Three electrons of equal spin sit in an elongated harmonic trap. One has been found at $z_0 = 0.4$ bohr, and an idealised point detector is to sample the density elsewhere on the axis as if that finding had made no difference. The site must have a density of at least 0.85 bohr⁻³, changed by no more than 0.05 bohr⁻³ by the finding, and both must hold for a placement error of ±0.2 bohr. Where should the detector go?

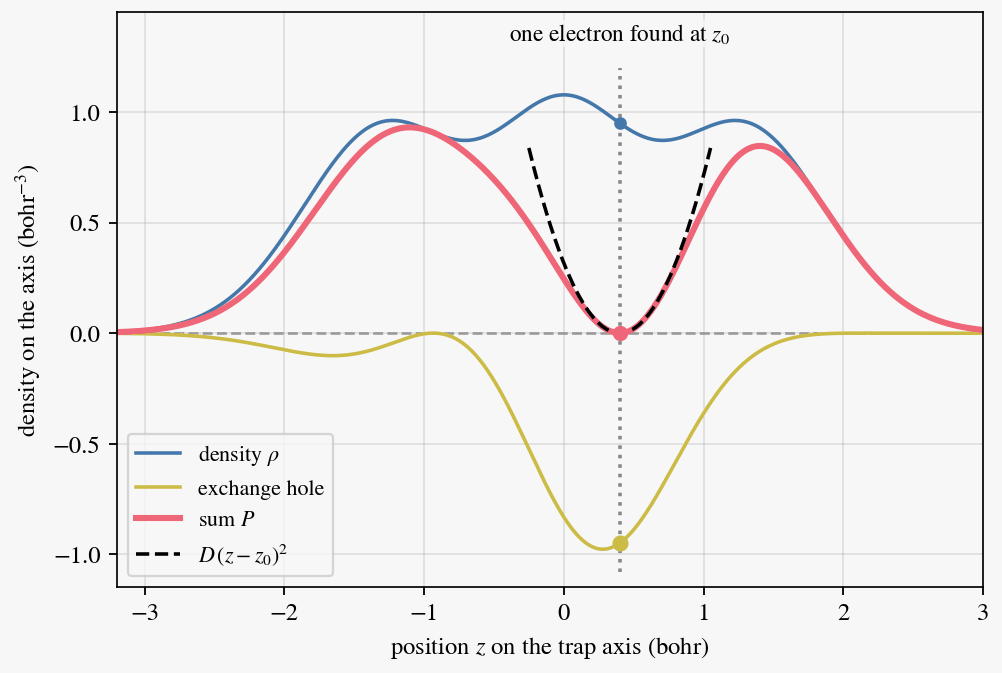

**Signal.** The blue curve is the density $\rho$ before anything is known. Even its dips clear 0.85, so by itself it would allow the whole region between the two outer humps and a little beyond.

**Exclusion.** The yellow curve is the change caused by the finding, called the exchange hole. At the dotted line its dot lies as far below zero as the blue dot lies above. Their sum $P$, the density of the other two electrons, therefore vanishes there, as the Pauli principle demands.

**Recovery.** The dashed parabola shows how slowly $P$ recovers close to $z_0$. Its right end, 0.65 bohr from the dotted line, is at about 0.84 bohr⁻³, so $D \approx 0.84/0.65^2 \approx 2.0$ bohr⁻⁵. A step of 0.2 bohr restores only $2.0 \times 0.2^2 = 0.08$ bohr⁻³. The detector has to go well outside this region.

**Two candidates.** To the right, the yellow curve comes within 0.05 of zero near $z = 1.5$, but the blue curve falls through 0.85 almost immediately afterwards. That leaves no room for the placement error.

To the left, follow the yellow curve up from its deep minimum. It touches zero, then sinks again into a shallow second lobe, whose depth breaks the limit. The effect of the finding thus disappears at one distance and returns at a larger one. The reason is that the hole is proportional to $-\gamma^2$, where $\gamma$ sums, over the three occupied orbitals, the product of their values at $z_0$ and at $z$. These products can cancel. Where $\gamma$ changes sign, its square only touches zero, which makes the curve flat there and the site tolerant of misplacement.

**Choice: $z = -1.0$ bohr.** The yellow curve stays within the limit from about $-1.25$ to $-0.7$ bohr. This gives about 0.25 bohr of room on the outer side and slightly more on the inner side, against the 0.2 required. The hole sets the tighter margin: at $-1.2$ bohr, the outer end of the placement error, the change is about 0.04 bohr⁻³, only 0.01 inside its limit. The density is lowest at the inner end, $-0.8$ bohr, where it is about 0.88 bohr⁻³, 0.03 above its limit.

The setting belongs to this $z_0$, since finding the first electron elsewhere shifts the cancellation. It also belongs to a model of independent electrons in a single determinant; their Coulomb repulsion would alter both the density and the hole, so these margins would have to be recalculated for a real trap.